# Office hours: which mass tunnels through a Ge(112) contact?

**Lecturer:** In an electron contact to germanium, the tunnelling mass depends on the contact normal $\mathbf n$. For a valley whose long axis makes an angle $\theta$ with $\mathbf n$, the claim is

$$\frac1{m_n}=\frac{\cos^2\theta}{m_l}+\frac{\sin^2\theta}{m_t}.$$

Here are the premises.

1. The conduction minima are the L points. Each valley is an ellipsoid of revolution about a $\langle111\rangle$ axis $\mathbf u$, with longitudinal mass $m_l$ and transverse mass $m_t<m_l$.
2. The contact is a flat plane. The potential energy $U(z)$ depends on the depth $z$ along the unit normal $\mathbf n$, which points into the germanium.
3. The valleys are uncoupled, and their masses are constant up to the interface.
4. The metal supplies states at the in-plane wavevectors needed.

**Student:** There are eight $\langle111\rangle$ directions. Do I count eight valleys?

**Lecturer:** Four. The points $\pm\frac{2\pi}{a}(\frac12,\frac12,\frac12)$, with $a$ the cubic lattice constant, differ by the reciprocal lattice vector $\frac{2\pi}{a}(1,1,1)$, so they are the same state. The same holds for the other three pairs. We use the axes $[111]$, $[11\bar1]$, $[1\bar11]$ and $[\bar111]$.

## Reducing the problem to one dimension

**Lecturer:** Measure $\mathbf k$ from the valley minimum and energy from the conduction-band edge in the bulk. The kinetic energy is

$$E_{\rm kin}=\frac{\hbar^2}{2}\,\mathbf k\cdot W\mathbf k,\qquad W=\frac1{m_t}I+\left(\frac1{m_l}-\frac1{m_t}\right)\mathbf u\mathbf u^{T}.$$

This $W$ gives $1/m_l$ along $\mathbf u$ and $1/m_t$ perpendicular to it.

**Student:** Then the mass tensor is $M=W^{-1}$, and its component along the normal is $\mathbf n\cdot M\mathbf n=m_l\cos^2\theta+m_t\sin^2\theta$. Why is that not the tunnelling mass?

**Lecturer:** Ask what is held fixed. With velocity $\mathbf v=\hbar W\mathbf k$, the kinetic energy is $\frac12\mathbf v\cdot M\mathbf v$, so your component applies when the velocity is held along $\mathbf n$. A potential $U(z)$ instead conserves the in-plane wavevector $\mathbf q$. Write $\mathbf k=k\mathbf n+\mathbf q$ with $\mathbf q\perp\mathbf n$, and define

$$A=\mathbf n\cdot W\mathbf n,\qquad B=\mathbf n\cdot W\mathbf q,\qquad D=\mathbf q\cdot W\mathbf q.$$

Since $W$ is symmetric, completing the square gives

$$\mathbf k\cdot W\mathbf k=Ak^2+2Bk+D=A\left(k+\frac BA\right)^2+D-\frac{B^2}{A}.$$

**Student:** Inside the barrier $k$ is complex. Does the cross term $2Bk$ not change the decay?

**Lecturer:** Put $k\to-i\,d/dz$ and write the envelope as

$$F(\mathbf r)=e^{i\mathbf q\cdot\mathbf r}\,e^{-iBz/A}\,g(z).$$

Acting on $e^{-iBz/A}g$, the operator $-i\,d/dz+B/A$ returns $e^{-iBz/A}(-ig')$. Applying it twice turns the effective-mass equation into

$$-\frac{\hbar^2A}{2}\,g''+U(z)\,g=(E-E_\parallel)\,g,\qquad E_\parallel=\frac{\hbar^2}{2}\left(D-\frac{B^2}{A}\right).$$

The cross term has become a phase of modulus one, so $|F|=|g|$. The mass in this equation is $m_n=1/A$, whatever $\mathbf q$ is. Since $W$ is positive definite, the Cauchy–Schwarz inequality gives $B^2\le AD$. Hence $E_\parallel\ge0$: at fixed $E$, in-plane motion raises the effective barrier and leaves the mass unchanged.

Now insert $W$, using $\mathbf n\cdot\mathbf u=\cos\theta$:

$$\frac1{m_n}=\mathbf n\cdot W\mathbf n=\frac1{m_t}+\left(\frac1{m_l}-\frac1{m_t}\right)\cos^2\theta=\frac{\cos^2\theta}{m_l}+\frac{\sin^2\theta}{m_t}.$$

**Student:** How far apart are your mass and mine?

**Lecturer:** Multiply them out, using $\cos^4\theta+\sin^4\theta=1-2\sin^2\theta\cos^2\theta$:

$$\frac{\mathbf n\cdot M\mathbf n}{m_n}=1+\frac{(m_l-m_t)^2}{m_lm_t}\sin^2\theta\cos^2\theta .$$

They agree when the valley axis is parallel or perpendicular to the normal. At any other angle, yours is larger.

## Counting valleys on each facet

**Student:** So each facet needs four values of $\cos^2\theta$?

**Lecturer:** Yes. For a normal $[hkl]$ and an axis with components $s_i=\pm1$,

$$\cos^2\theta=\frac{(s_1h+s_2k+s_3l)^2}{3(h^2+k^2+l^2)}.$$

For $(112)$ the denominator is 18. The numerators for $[111]$, $[11\bar1]$, $[1\bar11]$ and $[\bar111]$ are 16, 0, 4 and 4. The other facets follow in the same way.

| Facet | Valleys | $\cos^2\theta$ | $m_n$ |
|---|---|---|---|
| (001) | 4 | $1/3$ | $3m_lm_t/(m_t+2m_l)$ |
| (111) | 1 | $1$ | $m_l$ |
| (111) | 3 | $1/9$ | $9m_lm_t/(m_t+8m_l)$ |
| (110) | 2 | $2/3$ | $3m_lm_t/(2m_t+m_l)$ |
| (110) | 2 | $0$ | $m_t$ |
| (112) | 1 | $8/9$ | $9m_lm_t/(8m_t+m_l)$ |
| (112) | 2 | $2/9$ | $9m_lm_t/(2m_t+7m_l)$ |
| (112) | 1 | $0$ | $m_t$ |

**Student:** Three different masses on (112). Can I check the count without repeating the dot products?

**Lecturer:** Add the four projectors. Diagonal elements add and off-diagonal signs cancel, so $\sum\mathbf u\mathbf u^T=\frac43I$. The four values of $\cos^2\theta$ must therefore sum to $4/3$ on every facet. On (112), $\frac89+2\cdot\frac29+0=\frac43$. It also follows that the valley average of $1/m_n$ is the same for every orientation:

$$\left\langle\frac1{m_n}\right\rangle=\frac1{3m_l}+\frac2{3m_t}.$$

**Student:** If that average is fixed, why should orientation matter to tunnelling?

**Lecturer:** Because the decay exponent contains $\sqrt{m_n}$ for each valley separately. Let us derive it for a depleted contact.

## From mass to transmission

**Lecturer:** Take uniform, fully ionised donors of density $N$, no mobile charge in $0<z<w$, and permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. Let $U$ be the depletion potential alone. With $e$ the elementary charge, Poisson's equation for the electron's potential energy is $U''=e^2N/\varepsilon$. With $U(w)=U'(w)=0$ and $U(0)=\phi$,

$$U(z)=\frac{e^2N}{2\varepsilon}(w-z)^2=\phi\left(1-\frac zw\right)^2,\qquad w=\sqrt{\frac{2\varepsilon\phi}{e^2N}}.$$

Consider $\mathbf q=0$ and $E=0$, the bulk band edge. The local decay constant is $\kappa=\sqrt{2m_nU}/\hbar$. In the leading WKB approximation, with the prefactor set to one, $T=e^{-S}$ and

$$S=2\int_0^w\kappa\,dz=\frac{2\sqrt{2m_n\phi}}{\hbar}\int_0^w\left(1-\frac zw\right)dz=\frac{w\sqrt{2m_n\phi}}{\hbar}.$$

Substituting $w$ gives

$$S=\frac{\phi}{E_{00}},\qquad E_{00}=\frac{e\hbar}{2}\sqrt{\frac{N}{m_n\varepsilon}}.$$

**Student:** So the heaviest valley along the normal has the largest exponent?

**Lecturer:** Yes, since $S\propto\sqrt{m_n}$ at fixed $\phi$, $N$ and $\varepsilon$. And because $1/m_l<1/m_t$, $m_n$ grows with $\cos^2\theta$. On (112), the $[111]$ valley therefore transmits least. The $[11\bar1]$ valley, whose long axis lies in the contact plane, transmits most.

## Numbers for the Ge(112) facet

**Student:** Let me see it with numbers.

**Lecturer:** The static dielectric constant of germanium is 16.2 (300 K, compiled value, Ioffe Institute). The other parameters are assumed: $m_l$ = 1.6 $m_e$, $m_t$ = 0.08 $m_e$ and barrier height $\phi$ = 0.5 eV above the bulk band edge. The donor density is given as $N$ = 5 × 10¹⁹ cm⁻³. The results belong to this model contact.

The depletion width is $w$ = 4.23 nm for all valleys. The mass formula and $S=\phi/E_{00}$ then give:

| Valley axis on (112) | $m_n/m_e$ | $E_{00}$ (meV) | $S$ | $T$ per valley |
|---|---|---|---|---|
| $[111]$ | 0.514 | 45.5 | 11.0 | 1.68 × 10⁻⁵ |
| $[1\bar11]$ and $[\bar111]$ | 0.101 | 102 | 4.88 | 0.00759 |
| $[11\bar1]$ | 0.0800 | 115 | 4.34 | 0.0131 |

**Student:** And if I had used my velocity-based mass for the $[111]$ valley?

**Lecturer:** You would have overestimated its mass by a factor of 2.78, and its exponent by the square root of that factor, 1.67.

With the correct masses, the ratio of transmissions at $\mathbf q=0$ and the band edge is

$$\frac{T_{[11\bar1]}}{T_{[111]}}=e^{S_{[111]}-S_{[11\bar1]}},$$

which is 778 for this model contact. The two valleys see the same barrier and the same depletion width, so the whole ratio comes from the angle between each valley axis and the facet normal.

The tunnelling mass $m_n$ drops steeply as the valley axis tilts away from the normal, and it stays below your velocity-based mass $\mathbf n\cdot M\mathbf n$ until the two meet again at the perpendicular orientation. Both masses are plotted against $\theta$ for $m_l$ = 1.6 $m_e$ and $m_t$ = 0.08 $m_e$. The vertical lines mark the tilted valleys on (112), while $[11\bar1]$ sits at the right-hand edge.

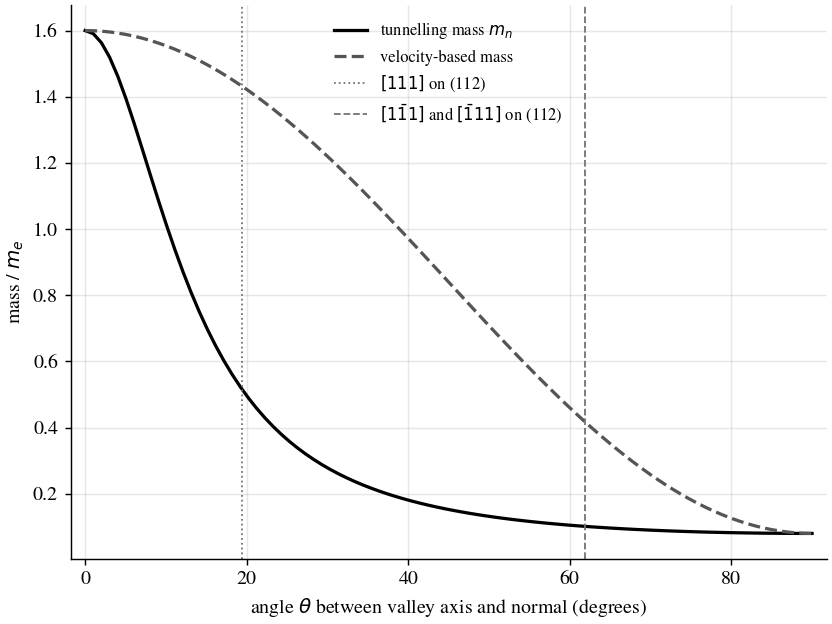

